# Strong screening in a massive two-dimensional channel

When a degenerate two-dimensional electron gas screens in-plane charged impurities strongly, its conductivity contains neither the band mass nor the dielectric constant of the surroundings. The claim that a high-$\kappa$ dielectric still raises the mobility in this limit is wrong, and Section 2 is a wrong attempt that arrives at it.

## 1. Premises shared by both derivations

**On the channel.** Electrons of charge $-e$ and areal density $n$ move in a sheet of zero thickness, in an isotropic parabolic band $E_k=\hbar^2k^2/2m$. The band has $g$ degenerate copies, called flavours, where $g$ is the product of the spin and valley degeneracies. The temperature is zero, the units are SI, and $h=2\pi\hbar$. Counting states gives $n=gk_F^2/4\pi$, so the Fermi wavevector and the density of states per unit area, summed over flavours, are

$$k_F=\sqrt{\frac{4\pi n}{g}},\qquad D=\frac{gm}{2\pi\hbar^2}. \tag{1}$$

**On the dielectric.** A uniform, isotropic insulator of static relative permittivity $\kappa$ fills the space on both sides of the sheet. With the convention $V(q)=\int d^2r\,V(r)\,e^{-i\mathbf q\cdot\mathbf r}$, the Coulomb energy $e^2/(4\pi\varepsilon_0\kappa r)$ of two elementary charges in the plane has the transform

$$V_0(q)=\frac{e^2}{2\varepsilon_0\kappa q}. \tag{2}$$

**On the impurities.** The scatterers are point charges $+e$ in the plane of the sheet, at uncorrelated random positions, with areal density $n_{\rm imp}$. A uniform background keeps the whole system neutral. The potential energy of an electron near one screened impurity is written $-V$, so that $V(q)$ is positive. Each collision is elastic and conserves spin and valley, and the model has no other scattering mechanism.

**On the method.** Screening is the static linear response of the electrons to the self-consistent Hartree potential. Scattering is treated in the first Born approximation. Transport follows the Boltzmann equation, under the condition $k_F\ell\gg1$, where $\ell$ is the transport mean free path.

**On the scattering rate.** In a sheet of area $A$, one impurity has a matrix element of modulus $V(q)/A$ between plane waves whose wavevectors differ by $\mathbf q$. The cross terms between impurities vanish in the average over positions, which leaves a mean squared matrix element $n_{\rm imp}V^2/A$. A collision through the angle $\theta$ removes the fraction $1-\cos\theta$ of the forward velocity. The golden rule then gives the transport rate

$$\frac1\tau=\frac{2\pi}{\hbar}\,n_{\rm imp}\int\frac{d^2k'}{(2\pi)^2}\,V(q)^2\,(1-\cos\theta)\,\delta(E_{k'}-E_F).$$

The radial integral of the delta function is $m/\hbar^2$, so

$$\frac1\tau=\frac{n_{\rm imp}m}{\hbar^3}\int_0^{2\pi}\frac{d\theta}{2\pi}\,(1-\cos\theta)\,V(q)^2,\qquad q=2k_F\sin\frac\theta2. \tag{3}$$

No factor $g$ stands in (3), because the electron ends in the flavour in which it started. The mobility and the conductivity are $\mu=e\tau/m$ and $\sigma=ne\mu$.

**On the example.** Electrons in a MoSe₂ layer encapsulated in hexagonal boron nitride are represented by a model with assumed parameters: a mass of 0.6 free-electron masses, $g$ = 4, a permittivity $\kappa_1$ = 5 for the encapsulation, and $n_{\rm imp}$ = 10¹¹ cm$^{-2}$. The electron density is set to 10¹² cm$^{-2}$. The boron nitride is then replaced on both sides by a high-$\kappa$ insulator with an assumed $\kappa_2$ = 20, at unchanged $m$, $g$, $n$ and $n_{\rm imp}$. All numerical results below belong to this model.

## 2. A wrong attempt

**Warning: this chain contains a faulty line, and its answer is wrong.** The attempt starts with the boron nitride stack and writes the Thomas–Fermi potential of one impurity as

$$V(q)=\frac{e^2}{2\varepsilon_0\kappa_1(q+q_1)},\qquad q_1=\frac{e^2D}{2\varepsilon_0\kappa_1}. \tag{W1}$$

**The change of dielectric.** The attempt argues that the screening wavevector is a property of the electron gas. Since $m$, $g$ and $n$ are unchanged, it keeps $q_1$ and puts the new permittivity in the prefactor:

$$V(q)=\frac{e^2}{2\varepsilon_0\kappa\,(q+q_1)}. \tag{W2}$$

**The limit.** The largest momentum transfer in (3) is $2k_F$ = 0.354 nm$^{-1}$, against $q_1$ = 9.07 nm$^{-1}$. The attempt therefore drops $q$ beside $q_1$:

$$V\simeq\frac{e^2}{2\varepsilon_0\kappa q_1}=\frac{\kappa_1}{\kappa}\,\frac1D. \tag{W3}$$

**The wrong answer.** For a constant $V$ the angular average in (3) is $V^2$, and $\mu=e\hbar^3/(n_{\rm imp}m^2V^2)$. Inserting (W3) and (1) gives

$$\mu_{\rm wrong}=\mu_\infty\left(\frac{\kappa}{\kappa_1}\right)^2,\qquad\text{where}\quad\mu_\infty\equiv\frac{e\,g^2}{4\pi^2\hbar\,n_{\rm imp}}. \tag{W4}$$

The attempt concludes, wrongly, that the high-$\kappa$ insulator multiplies the mobility by 16, from 6160 to 9.85 × 10⁴ cm²/(V s).

## 3. The symptom

**Beside (W2): count the screening charge.** A weak, slowly varying potential energy $-V$ lowers the local band edge and draws in the extra density $\delta n=DV$. The total number of electrons gathered by one impurity is the $q\to0$ component of this density:

$$N=D\lim_{q\to0}V(q). \tag{4}$$

The potential (W2) gives $N=\kappa_1/\kappa$. In the high-$\kappa$ stack the cloud would hold 0.250 of an electron, and the impurity with its cloud would keep a net charge of 0.750 $e$.

**Why that count is impossible.** By Coulomb's law (2), the impurity and its cloud together produce the potential $(1-N)V_0(q)$ at small $q$. This diverges as $1/q$ unless $N=1$. The potential (W2) is finite at $q=0$, so it requires $N=1$ while yielding $N=\kappa_1/\kappa$. For every $\kappa\ne\kappa_1$ it contradicts the charge distribution that is supposed to produce it.

**Beside (W4): the answer remembers a material that has been removed.** The mobility of the new stack is expressed through $\kappa_1$, although no boron nitride is left in it. Starting the same argument from the high-$\kappa$ stack, with $\kappa_2$ as the reference in (W1), assigns that stack the mobility $\mu_\infty$. One and the same system thus receives two mobilities that differ by the factor 16, according to the order in which the two stacks are considered.

## 4. The faulty line

**The fault is in (W2).** Line (W1) is correct for the boron nitride stack, and (W3) and (W4) follow from (W2) by valid steps. To expose the fault, rewrite (W2) as

$$V(q)=\frac{\dfrac{e^2}{2\varepsilon_0\kappa q}}{1+D\,\dfrac{e^2}{2\varepsilon_0\kappa_1q}}.$$

The numerator is the field of the impurity, evaluated in the new medium. The second term of the denominator is the field of the screening electrons, still evaluated in the old one. Both sets of charges lie in the same plane and interact through the same law (2), so both must carry the same $\kappa$.

**What belongs to the electron gas.** The quantity fixed by $m$ and $g$ is the density of states $D$. The screening wavevector is $D$ multiplied by a Coulomb coupling, and it falls as $1/\kappa$. A change of dielectric leaves the product of $\kappa$ and the screening wavevector constant, whereas the attempt held the wavevector itself constant.

## 5. The mended derivation

**First gap: the response at finite $q$.** Equation (3) needs the potential for momentum transfers up to $2k_F$, so the relation $\delta n=DV$ has to be established beyond slowly varying potentials. First-order perturbation theory gives $\delta n(q)=\Pi(q)V(q)$, with the static Lindhard function

$$\Pi(q)=2g\,\mathrm P\!\!\int_{k<k_F}\frac{d^2k}{(2\pi)^2}\,\frac{1}{E_{|\mathbf k+\mathbf q|}-E_k}=\frac{gm}{\pi^2\hbar^2}\int_0^{k_F}k\,dk\;\mathrm P\!\!\int_0^{2\pi}\frac{d\psi}{q^2+2kq\cos\psi}.$$

Here P denotes the principal value and $\psi$ is the angle between $\mathbf k$ and $\mathbf q$. The angular integral equals $2\pi/(q\sqrt{q^2-4k^2})$ for $k<q/2$ and vanishes for $k>q/2$. If $q\le2k_F$, all states with $k<q/2$ are occupied, and

$$\Pi(q)=\frac{2gm}{\pi\hbar^2q}\int_0^{q/2}\frac{k\,dk}{\sqrt{q^2-4k^2}}=\frac{2gm}{\pi\hbar^2q}\cdot\frac q4=D. \tag{5}$$

The response is therefore equal to $D$ over the whole range of transfers that enters (3).

**Second gap: self-consistency.** The impurity attracts an electron and the cloud repels it, both through $V_0$. Hence $V=V_0-V_0\,\delta n=V_0-V_0DV$. Solving for $V$ gives the line that replaces (W2):

$$V(q)=\frac{e^2}{2\varepsilon_0\kappa\,(q+q_{\rm TF})},\qquad q_{\rm TF}=\frac{e^2D}{2\varepsilon_0\kappa}=\frac{gme^2}{4\pi\varepsilon_0\kappa\hbar^2}. \tag{6}$$

**Beside (6): take the reciprocal.** The same result reads

$$\frac1{V(q)}=D+\frac{2\varepsilon_0\kappa q}{e^2}. \tag{7}$$

The permittivity now appears in a single term, and the ratio of that term to $D$ is $q/q_{\rm TF}$. Dropping $q$ beside $q_{\rm TF}$ is thus the same operation as dropping $\kappa$ from the problem. At $q\to0$ the potential is $1/D$, so (4) gives $N=1$ in every dielectric and the symptom is gone. Conversely, $N=1$ fixes $V(0)=1/D$: the potential has the strength needed to gather one electron, and that strength is set by the density of states.

**Third gap: keep the angular integral before taking the limit.** Define the screening parameter

$$s=\frac{q_{\rm TF}}{2k_F},$$

which is proportional to $g^{3/2}m/(\kappa\sqrt n)$. With $\varphi=\theta/2$, equation (6) becomes $V=D^{-1}s/(s+\sin\varphi)$. Using $1-\cos\theta=2\sin^2\varphi$ and the symmetry about $\theta=\pi$ in (3) gives

$$\frac1\tau=\frac{4\pi^2\hbar\,n_{\rm imp}}{g^2m}\,J(s),\qquad J(s)=\frac4\pi\int_0^{\pi/2}d\varphi\,\sin^2\varphi\left(\frac{s}{s+\sin\varphi}\right)^2. \tag{8}$$

With $\mu_\infty$ as defined in (W4), the mobility and conductivity at any $s$ are

$$\mu=\frac{\mu_\infty}{J(s)},\qquad\sigma=\frac{e^2}{h}\,\frac{g^2}{2\pi}\,\frac{n}{n_{\rm imp}}\,\frac1{J(s)}. \tag{9}$$

**The result.** The weight $(4/\pi)\sin^2\varphi$ integrates to one over the interval, and the squared bracket in (8) tends to one as $s\to\infty$. Therefore $J\to1$, and for $q_{\rm TF}\gg2k_F$

$$\boxed{\;\sigma=\frac{e^2}{h}\,\frac{g^2}{2\pi}\,\frac{n}{n_{\rm imp}},\qquad\mu=\mu_\infty=\frac eh\,\frac{g^2}{2\pi\,n_{\rm imp}}\;} \tag{10}$$

**Beside (10): where the mass went.** The squared potential $1/D^2$ contributes $m^{-2}$ to the rate, and the density of final states contributes $m$. The transport time is then proportional to $m$, which cancels in $\mu=e\tau/m$. A heavier band has a longer transport time and the same mobility.

**Beside (10): why $g$ is squared.** All $g$ flavours take part in screening, so the potential falls as $1/g$ and its square as $1/g^2$. The final states of a collision belong to one flavour, so no factor $g$ returns in the rate. The sum of the currents over flavours is already contained in the total density $n$.

**Beside (10): the range of densities.** With $\ell=\hbar k_F\tau/m$ and $J=1$, equation (8) gives $k_F\ell=gn/(\pi n_{\rm imp})$. Under the premises of Section 1, the conditions $k_F\ell\gg1$ and $s\gg1$ together become

$$\frac{\pi n_{\rm imp}}{g}\ll n\ll\frac{g\,q_{\rm TF}^2}{16\pi}. \tag{11}$$

The upper end falls as $\kappa^{-2}$. Raising $\kappa$ narrows the range in which (10) holds and leaves the value of (10) unchanged.

**Beside (10): which part rests on the Born approximation.** For this comment alone, replace linear response and the Born approximation by the premise that each fully screened impurity scatters in the circularly symmetric partial wave alone, with phase shift $\delta_0$, and take $g\ge2$. The Friedel sum rule for one bound-in unit of screening charge reads $g\delta_0/\pi=1$. The differential cross-section, a length in two dimensions, is $2\sin^2\delta_0/(\pi k_F)$, so the transport cross-section is $4\sin^2\delta_0/k_F$. Multiplying by $n_{\rm imp}\hbar k_F/m$ gives the rate, and hence

$$\sigma=\frac{e^2}{h}\,\frac{\pi}{2\sin^2(\pi/g)}\,\frac{n}{n_{\rm imp}}.$$

Replacing the sine by its argument recovers (10); for $g$ = 4 this expression is 1.23 times (10). The coefficient $g^2/2\pi$ thus belongs to the Born premise, while the absence of $m$ and $\kappa$ follows under either premise.

## 6. The size of the error

**In the limit itself.** Equation (10) gives a mobility ratio of one between any two dielectrics that both satisfy $s\gg1$. The attempt is then too large by the whole factor $(\kappa_2/\kappa_1)^2$, which is 16 in the example. A comparison at the example's finite values of $s$ requires $J(s)$.

**Evaluating $J$.** For $s>1$,

$$\int_0^{\pi/2}\frac{d\varphi}{s+\sin\varphi}=\frac{\arccos(1/s)}{\sqrt{s^2-1}},$$

and minus the derivative with respect to $s$ gives the integral with the squared denominator. With $x=\sin\varphi$, the decomposition $x^2/(s+x)^2=1-2s/(s+x)+s^2/(s+x)^2$ then leads to

$$J(s)=\frac{4s^2}{\pi}\left[\frac\pi2-\frac{s}{s^2-1}-\frac{s\,(s^2-2)}{(s^2-1)^{3/2}}\arccos\frac1s\right]. \tag{12}$$

**A ceiling on any dielectric gain.** Equation (8) is the average of $(1+x/s)^{-2}$ with a normalised weight under which the mean of $x$ is $8/3\pi$. This function of $x$ is convex and is less than one for $x>0$. Jensen's inequality gives

$$1<\frac{\mu}{\mu_\infty}\le\left(1+\frac{8}{3\pi s}\right)^2, \tag{13}$$

and expanding the average in $1/s$ gives $\mu/\mu_\infty=1+16/(3\pi s)+O(s^{-2})$. Write $s_1$ and $s_2$ for the screening parameters of the two stacks. The first stack already lies above $\mu_\infty$, so the gain on replacing its dielectric is smaller than the right side of (13) at $s_2$. That ceiling is 1.28 in the example, and it tends to one as $s_2$ grows.

**Where a square law does hold.** Since $s\propto1/\kappa$, the local exponent of the mobility is $p=d\ln\mu/d\ln\kappa=d\ln J/d\ln s$. Differentiating (8) shows that $p$ is the average of $2x/(s+x)$ weighted with the integrand of $J$. Because $0\le x\le1$,

$$0<p<\frac{2}{1+s}. \tag{14}$$

The exponent 2 of (W4) is therefore excluded at large $s$. In the opposite limit $s\to0$, equation (8) gives $J\simeq2s^2$ and $\mu\simeq\mu_\infty/(2s^2)$, which is proportional to $\kappa^2$. The square law belongs to weak screening, where the second term of (7) dominates. In the example, $s$ does not fall to one until $\kappa$ reaches 128.

**The numbers for the model stack.** Equation (10) gives $\sigma$ = 25.5 $e^2/h$ and $\mu_\infty$ = 6160 cm²/(V s), with $k_F\ell$ = 12.7. The lower end of (11) is 7.85 × 10¹⁰ cm$^{-2}$. The upper end is 6.55 × 10¹⁴ cm$^{-2}$ for $\kappa_1$ and 4.09 × 10¹³ cm$^{-2}$ for $\kappa_2$, so the chosen density lies between the ends in both stacks. The table uses (9) and (12) for $\mu$ and adds an assumed intermediate permittivity of 10. Mobilities are in cm²/(V s).

| $\kappa$ | $q_{\rm TF}$ (nm$^{-1}$) | $s$ | $\mu/\mu_\infty$ | $\mu$ | $\mu_{\rm wrong}$ | $\mu_{\rm wrong}/\mu$ |
|---|---|---|---|---|---|---|
| 5 | 9.07 | 25.6 | 1.07 | 6570 | 6160 | 0.937 |
| 10 | 4.54 | 12.8 | 1.14 | 7000 | 2.46 × 10⁴ | 3.52 |
| 20 | 2.27 | 6.40 | 1.28 | 7890 | 9.85 × 10⁴ | 12.5 |

**Reading the table.** In the first row (W2) is still correct, and the two mobilities differ by the finite-$s$ factor $J(s_1)$ alone. In the last row the attempt overestimates the mobility by a factor of 12.5. The gain from replacing the boron nitride is $J(s_1)/J(s_2)$ = 1.20, against the claimed 16. The exponent $p$ is 0.0640 in the first stack and 0.231 in the second, against the claimed 2. The remaining gain of 20 percent arises because the larger permittivity lowers $s$ and moves the channel away from the strong-screening limit.

The mobility (9) stays close to $\mu_\infty$ between $\kappa_1$ and $\kappa_2$, while the wrong result (W4) climbs as $\kappa^2$ throughout. The figure shows both against $\kappa$ on logarithmic axes, at a fixed mass of 0.6 free-electron masses, $g$ = 4, $n$ = 10¹² cm$^{-2}$ and $n_{\rm imp}$ = 10¹¹ cm$^{-2}$. The correct curve steepens only gradually as screening weakens, and at $\kappa$ = 128, where $s=1$, it lies far below the attempt.

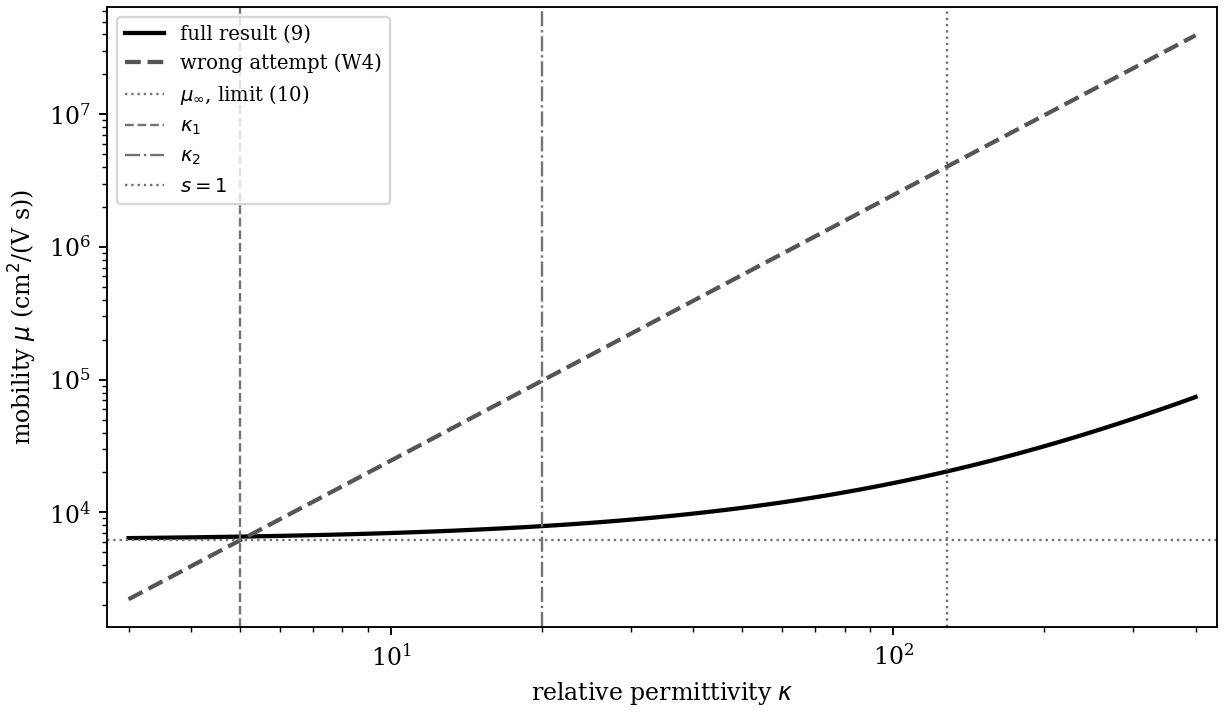

**What does change the mobility.** By (9), the mobility is inversely proportional to $n_{\rm imp}$ at every $s$. Halving the impurity density doubles it, which exceeds the gain from the change of dielectric in this model. If the new insulator raises the density of in-plane charges by more than 20 percent, the replacement lowers the mobility.